\section*{Squeeze time of a drop of non-conductive paste}

\subsection*{Problem}

A drop of non-conductive paste (a no-flow underfill) of volume $V=1.5\ \mathrm{mm^3}$ lies on a substrate. A thermocompression head presses a square die of side $L=10\ \mathrm{mm}$ on to the drop, whose axis passes through the centre of the die. At time $t=0$ the paste forms a circular disc that fills a gap $h_0=60\ \mu\mathrm{m}$. From then on the die transmits a constant force $F=100\ \mathrm{N}$ to the paste, until the gap has closed to $h_f=20\ \mu\mathrm{m}$.

Treat the assembly as a model system with the following premises. All numerical results are those of this model.
\begin{itemize}
\item Die and substrate are rigid, plane and parallel. Bumps and pads are left out, so that the paste carries the whole force.
\item The paste is an incompressible Newtonian liquid that does not slip on either face. It has an assumed viscosity $\eta=30\ \mathrm{Pa\,s}$, uniform in space and, except in part (f), constant in time. Its assumed density is $\rho=1500\ \mathrm{kg/m^3}$.
\item The flow is axisymmetric. It is treated to leading order in the ratio of the gap $h$ to the drop radius $R$, without inertia and without gravity.
\item Pressures are measured from the ambient pressure. Except in part (e), capillary forces are left out, so that the pressure is zero at the edge of the drop.
\end{itemize}

\begin{enumerate}
\item[(a)] Derive the pressure distribution in the paste and the force needed to close the gap at a given speed.
\item[(b)] Derive the time $t_f$ in which the gap closes from $h_0$ to $h_f$. Verify that the edge of the drop stays under the die, and evaluate $t_f$.
\item[(c)] Tabulate the time, the drop radius, the closing speed and the peak pressure at the first and last gaps and at $40$, $30$ and $25\ \mu\mathrm{m}$. What force would complete the squeeze in $t^*=0.25\ \mathrm{s}$?
\item[(d)] Evaluate the parameters that measure the terms dropped from the equations of motion.
\item[(e)] Find the change in the squeeze time if the paste has an assumed surface tension $\sigma=30\ \mathrm{mN/m}$ and an assumed contact angle of zero on both faces.
\item[(f)] Let curing raise the viscosity as $\eta\,e^{t/\tau}$, with an assumed time constant $\tau=1\ \mathrm{s}$. Find the new squeeze time, the force that must be exceeded if $h_f$ is to be reached, and the limiting gap under a force $F_2=30\ \mathrm{N}$.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Pressure and force}

Take cylindrical coordinates $(r,z)$ on the axis of the drop, with the substrate at rest at $z=0$ and the die at $z=h(t)$. Let $u$ and $w$ be the radial and axial velocities, and define the closing speed $U=-\mathrm{d}h/\mathrm{d}t$, which is positive during the squeeze. Incompressibility requires
\begin{equation}
\frac{1}{r}\frac{\partial (ru)}{\partial r}+\frac{\partial w}{\partial z}=0 .
\label{eq:cont}
\end{equation}
Since $w$ is of order $U$, $r$ of order $R$ and $z$ of order $h$, the radial velocity is of order $UR/h$. In the radial Navier--Stokes equation the viscous terms with radial derivatives are of order $\eta u/R^2$, and the term with axial derivatives is of order $\eta u/h^2$. Their ratio is $(h/R)^2$. The radial pressure drop is therefore of order $\eta UR^2/h^3$, while the axial equation gives a pressure variation across the gap of order $\eta U/h$, smaller by the same factor $(h/R)^2$. To leading order, and without inertia,
\begin{equation}
\frac{\partial p}{\partial z}=0,\qquad
\eta\,\frac{\partial^2u}{\partial z^2}=\frac{\mathrm{d}p}{\mathrm{d}r}.
\label{eq:lub}
\end{equation}
Two integrations over $z$, with $u=0$ at $z=0$ and at $z=h$, give the velocity profile and the volume flow $q$ per unit length of circumference:
\begin{equation}
u=-\frac{1}{2\eta}\frac{\mathrm{d}p}{\mathrm{d}r}\,z(h-z),\qquad
q=\int_0^h u\,\mathrm{d}z=-\frac{h^3}{12\eta}\frac{\mathrm{d}p}{\mathrm{d}r}.
\label{eq:flux}
\end{equation}
Inside a circle of radius $r$ the die displaces the volume $\pi r^2U$ per unit time. This volume leaves through the circumference, so $2\pi r q=\pi r^2U$, and
\begin{equation}
\frac{\mathrm{d}p}{\mathrm{d}r}=-\frac{6\eta U r}{h^3}.
\label{eq:grad}
\end{equation}
Integration with $p(R)=0$ gives a parabolic pressure distribution,
\begin{equation}
p(r)=\frac{3\eta U}{h^3}\left(R^2-r^2\right).
\label{eq:p}
\end{equation}
The velocities follow from \eqref{eq:flux}, \eqref{eq:grad} and \eqref{eq:cont}, with $w=0$ on the substrate:
\begin{equation}
u=\frac{3Ur\,z(h-z)}{h^3},\qquad
w=-U\left(\frac{3z^2}{h^2}-\frac{2z^3}{h^3}\right).
\end{equation}
At $z=h$ this gives $w=-U$, as required, and $\partial w/\partial z=0$. The viscous normal stress $2\eta\,\partial w/\partial z$ thus vanishes on the die, and the force is the integral of the pressure over the wetted area:
\begin{equation}
F=\int_0^R p\,2\pi r\,\mathrm{d}r
=\frac{6\pi\eta U}{h^3}\left(\frac{R^4}{2}-\frac{R^4}{4}\right)
=\frac{3\pi\eta R^4U}{2h^3}.
\label{eq:force}
\end{equation}

\subsubsection*{(b) Squeeze time}

As long as the whole drop lies between the two faces, its volume fixes its radius:
\begin{equation}
V=\pi R^2h,\qquad R=\sqrt{\frac{V}{\pi h}}.
\label{eq:vol}
\end{equation}
Substituting $R^4=V^2/(\pi^2h^2)$ in \eqref{eq:force} gives an equation for the gap alone,
\begin{equation}
U=-\frac{\mathrm{d}h}{\mathrm{d}t}=\frac{2\pi F h^5}{3\eta V^2}.
\label{eq:ode}
\end{equation}
Three of the five powers of $h$ come from the flow resistance of the gap in \eqref{eq:flux}, and two from the spreading of the drop. For constant $F$ and $\eta$ the variables separate:
\begin{equation}
t_f=\frac{3\eta V^2}{2\pi F}\int_{h_f}^{h_0}\frac{\mathrm{d}h}{h^5},
\label{eq:int}
\end{equation}
so that
\begin{equation}
\boxed{\,t_f=K\left(\frac{1}{h_f^4}-\frac{1}{h_0^4}\right),\qquad K=\frac{3\eta V^2}{8\pi F}\,}
\label{eq:time}
\end{equation}
The unit of $K$ is $\mathrm{Pa\,s\,m^6/N}=\mathrm{m^4\,s}$, so $t_f$ is a time.

\emph{Position of the edge.} The radius grows as the gap closes, so it is enough to test the final state. The nearest points of the die edge lie at a distance $L/2=5\ \mathrm{mm}$ from the axis, and
\begin{equation}
R_f=\sqrt{\frac{1.5\ \mathrm{mm^3}}{\pi\times 0.0200\ \mathrm{mm}}}=4.89\ \mathrm{mm}<\frac{L}{2}.
\end{equation}
The drop therefore stays under the die. It would touch the die edge at the gap $V/[\pi (L/2)^2]=19.1\ \mu\mathrm{m}$, which is the smallest final gap to which \eqref{eq:time} applies for this volume and this die.

\emph{Numerical value.} In SI units,
\begin{equation}
K=\frac{3\times(30\ \mathrm{Pa\,s})\times(1.50 \times 10^{-9}\ \mathrm{m^3})^2}{8\pi\times 100\ \mathrm{N}}
=8.057 \times 10^{-20}\ \mathrm{m^4\,s},
\end{equation}
and
\begin{equation}
\frac{1}{h_f^4}=6.250 \times 10^{18}\ \mathrm{m^{-4}},\qquad
\frac{1}{h_0^4}=7.72 \times 10^{16}\ \mathrm{m^{-4}}.
\end{equation}
Hence
\begin{equation}
t_f=(8.057 \times 10^{-20}\ \mathrm{m^4\,s})\times(6.173 \times 10^{18}\ \mathrm{m^{-4}})
=\boxed{0.497\ \mathrm{s}}
\end{equation}
The term in $h_0$ is the fraction $(h_f/h_0)^4=1.23\,\%$ of the term in $h_f$. However large the initial gap, \eqref{eq:time} gives a time below $K/h_f^4=0.504\ \mathrm{s}$.

\subsubsection*{(c) Course of the squeeze}

Equation \eqref{eq:time} holds for any intermediate gap $h$ in place of $h_f$. Solved for $h$ and combined with \eqref{eq:vol}, it gives
\begin{equation}
h(t)=h_0\left(1+\frac{t}{t_0}\right)^{-1/4},\qquad
R(t)=R_0\left(1+\frac{t}{t_0}\right)^{1/8},
\end{equation}
where $R_0$ is the initial radius and $t_0=K/h_0^4=6.22\ \mathrm{ms}$.

The pressure \eqref{eq:p} is greatest on the axis. Eliminating $U$ with \eqref{eq:force} shows that this peak is twice the mean pressure on the wetted area:
\begin{equation}
p(0)=\frac{3\eta UR^2}{h^3}=\frac{2F}{\pi R^2}=\frac{2Fh}{V}.
\label{eq:peak}
\end{equation}
At a given force and gap it is independent of the viscosity. At the final gap,
\begin{equation}
p(0)=\frac{2\times 100\ \mathrm{N}\times 2.00 \times 10^{-5}\ \mathrm{m}}{1.50 \times 10^{-9}\ \mathrm{m^3}}=2.67\ \mathrm{MPa}.
\end{equation}
Equations \eqref{eq:time}, \eqref{eq:vol}, \eqref{eq:ode} and \eqref{eq:peak} give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$h$ ($\mu$m) & $t$ (ms) & $R$ (mm) & $U$ ($\mu$m/s) & $p(0)$ (MPa)\\
\hline
$60$ & $0$ & $2.82$ & $2410$ & $8$\\
$40$ & $25.3$ & $3.45$ & $318$ & $5.33$\\
$30$ & $93.3$ & $3.99$ & $75.4$ & $4$\\
$25$ & $200$ & $4.37$ & $30.3$ & $3.33$\\
$20$ & $497$ & $4.89$ & $9.93$ & $2.67$\\
\hline
\end{tabular}
\end{center}

The closing speed falls by the factor $(h_0/h_f)^5=243$ during the squeeze. The last stretch, from $25$ to $20\ \mu\mathrm{m}$, takes $59.8\,\%$ of the time, more than all the earlier travel together. The peak pressure is highest at the start, because the same force then acts on the smallest area.

By \eqref{eq:time}, the product $Ft_f$ is fixed by the viscosity, the volume and the two gaps. The force that completes the squeeze in the time $t^*$ is therefore
\begin{equation}
F^*=F\,\frac{t_f}{t^*}=100\ \mathrm{N}\times\frac{0.497\ \mathrm{s}}{0.25\ \mathrm{s}}=\boxed{199\ \mathrm{N}}
\end{equation}

\subsubsection*{(d) Size of the dropped terms}

The dropped viscous terms have the relative order $(h/R)^2=\pi h^3/V$, as found in part (a). This is greatest at the start, where
\begin{equation}
\left(\frac{h_0}{R_0}\right)^2=\left(\frac{0.0600\ \mathrm{mm}}{2.82\ \mathrm{mm}}\right)^2=4.5 \times 10^{-4}.
\end{equation}
The flow changes on the time scale $h/U$, and $u/R$ is of order $U/h$. The unsteady and convective inertial terms are thus both of order $\rho uU/h$. Dividing by the viscous term $\eta u/h^2$ gives the Reynolds number $\mathrm{Re}=\rho Uh/\eta$. By \eqref{eq:ode} it varies as $h^6$, so it too is greatest at the start:
\begin{equation}
\mathrm{Re}=\frac{(1500\ \mathrm{kg/m^3})(0.00241\ \mathrm{m/s})(6.00 \times 10^{-5}\ \mathrm{m})}{30\ \mathrm{Pa\,s}}=7.2 \times 10^{-6}.
\end{equation}
Both parameters stay below $0.001$ throughout the squeeze, so the solution is consistent with the reduction to \eqref{eq:lub}.

\subsubsection*{(e) Capillary force}

With zero contact angle, take the meniscus across the gap as a concave semicircle of radius $h/2$. Its curvature $2/h$ exceeds the curvature $1/R$ of the rim by the factor $2R/h$, so the latter drops out at leading order in $h/R$. The Young--Laplace law then sets the edge pressure to $p(R)=-2\sigma/h$. This constant adds to \eqref{eq:p} over the whole wetted area $V/h$, and the force balance becomes
\begin{equation}
F=\frac{3\eta V^2U}{2\pi h^5}-\frac{2\sigma V}{h^2}.
\end{equation}
The meniscus pulls the faces together. In \eqref{eq:ode} the force $F$ is replaced by $F(1+\varepsilon)$, where
\begin{equation}
\varepsilon(h)=\frac{2\sigma V}{Fh^2}.
\end{equation}
The capillary force is greatest at the final gap:
\begin{equation}
\frac{2\sigma V}{h_f^2}=\frac{2\times(0.0300\ \mathrm{N/m})\times(1.50 \times 10^{-9}\ \mathrm{m^3})}{(2.00 \times 10^{-5}\ \mathrm{m})^2}=0.225\ \mathrm{N}.
\end{equation}
The ratio $\varepsilon$ accordingly rises from $\varepsilon_0=0.0250\,\%$ to $\varepsilon_f=0.225\,\%$. The integrand of \eqref{eq:int} acquires the factor $1/(1+\varepsilon)$, which places the corrected time $t_\sigma$ between $t_f/(1+\varepsilon_f)$ and $t_f/(1+\varepsilon_0)$. To evaluate it, take $\varepsilon$ as the variable of integration, with $\mathrm{d}h/h=-\mathrm{d}\varepsilon/(2\varepsilon)$ and $h^{-4}=[F\varepsilon/(2\sigma V)]^2$:
\begin{equation}
t_\sigma=\frac{3\eta F}{16\pi\sigma^2}\int_{\varepsilon_0}^{\varepsilon_f}\frac{\varepsilon\,\mathrm{d}\varepsilon}{1+\varepsilon}
=\frac{3\eta F}{16\pi\sigma^2}\left[\varepsilon_f-\varepsilon_0-\ln\frac{1+\varepsilon_f}{1+\varepsilon_0}\right].
\end{equation}
For small $\varepsilon$ the bracket tends to $(\varepsilon_f^2-\varepsilon_0^2)/2$, and \eqref{eq:time} is recovered. With the data, $t_\sigma=0.4966\ \mathrm{s}$, against $t_f=0.4974\ \mathrm{s}$. Capillarity shortens the squeeze by
\begin{equation}
t_f-t_\sigma=\boxed{0.75\ \mathrm{ms}}
\end{equation}
which is $0.15\,\%$ of $t_f$. At this load, leaving out the capillary force changes the time by less than one per cent.

\subsubsection*{(f) Rising viscosity}

Equations \eqref{eq:cont} and \eqref{eq:lub} contain no time derivative, so \eqref{eq:ode} holds at each instant with the current viscosity $\eta\,e^{t/\tau}$. With $K$ still formed from the initial viscosity $\eta$, it reads
\begin{equation}
\frac{\mathrm{d}}{\mathrm{d}t}\left(\frac{1}{h^4}\right)=\frac{e^{-t/\tau}}{K},
\end{equation}
and integration from $t=0$ gives
\begin{equation}
K\left(\frac{1}{h^4}-\frac{1}{h_0^4}\right)=\tau\left(1-e^{-t/\tau}\right).
\label{eq:cure}
\end{equation}
At $h=h_f$ the left side equals $t_f$. The squeeze time of the curing paste is therefore
\begin{equation}
t_c=-\tau\ln\left(1-\frac{t_f}{\tau}\right)
=-(1\ \mathrm{s})\ln\left(1-\frac{0.497\ \mathrm{s}}{1\ \mathrm{s}}\right)
=\boxed{0.688\ \mathrm{s}}
\end{equation}
The right side of \eqref{eq:cure} increases towards $\tau$ without reaching it, so the gap $h_f$ is attained in a finite time if and only if $t_f<\tau$. Since $t_f$ is inversely proportional to the force, the force must exceed
\begin{equation}
F_{\min}=\frac{3\eta V^2}{8\pi\tau}\left(\frac{1}{h_f^4}-\frac{1}{h_0^4}\right)
=100\ \mathrm{N}\times\frac{0.497\ \mathrm{s}}{1\ \mathrm{s}}
=\boxed{49.7\ \mathrm{N}}
\end{equation}
The force $F_2=30\ \mathrm{N}$ lies below this threshold. Under it, $K$ is replaced by $KF/F_2$, and \eqref{eq:cure} gives, for $t\to\infty$,
\begin{equation}
h_\infty=h_0\left(1+\frac{F_2\,\tau}{F\,t_0}\right)^{-1/4}
=60\ \mu\mathrm{m}\times\left(1+48.3\right)^{-1/4}
=\boxed{22.6\ \mu\mathrm{m}}
\end{equation}
Because $h_\infty>h_f$, the edge of the drop stays under the die throughout, and the gap approaches a value $2.6\ \mu\mathrm{m}$ above the target.

The gap $h$ is plotted against time, on a logarithmic time axis, for $F=100\ \mathrm{N}$ and $F_2=30\ \mathrm{N}$, with constant viscosity and with curing at $\tau=1\ \mathrm{s}$; a curve that reaches $h_f$ is held there, since the squeeze then ends. Curing has little effect while $t\ll\tau$, and under $F$ it only delays the end from $0.497$ to $0.688\ \mathrm{s}$. Under $F_2$ a paste of constant viscosity would reach $h_f$ after $1.66\ \mathrm{s}$, but the curing paste levels off at $h_\infty=22.6\ \mu\mathrm{m}$.

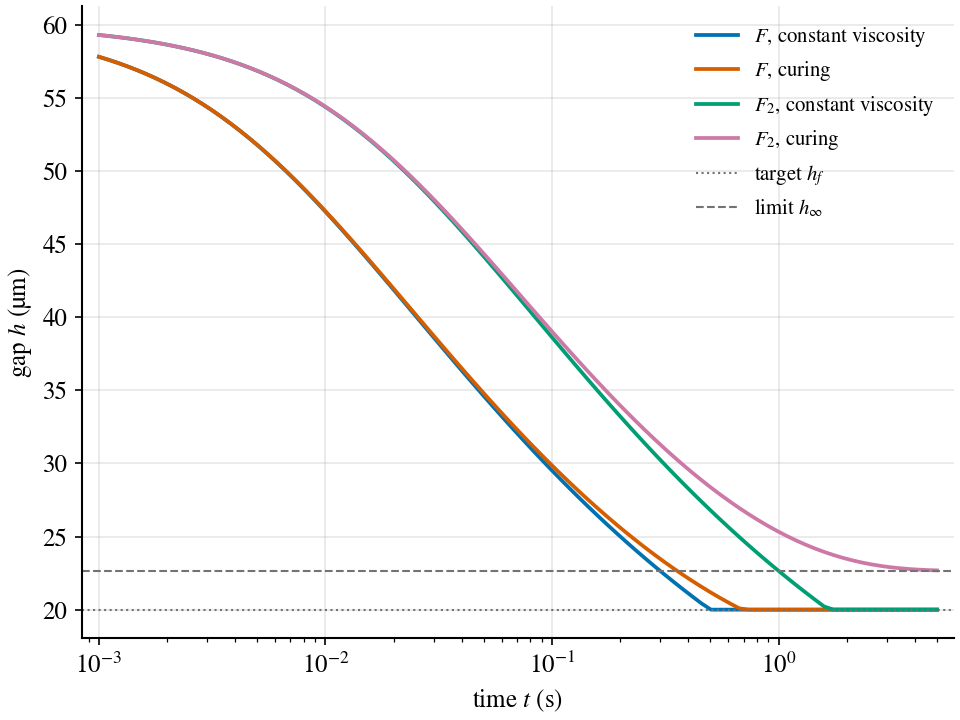

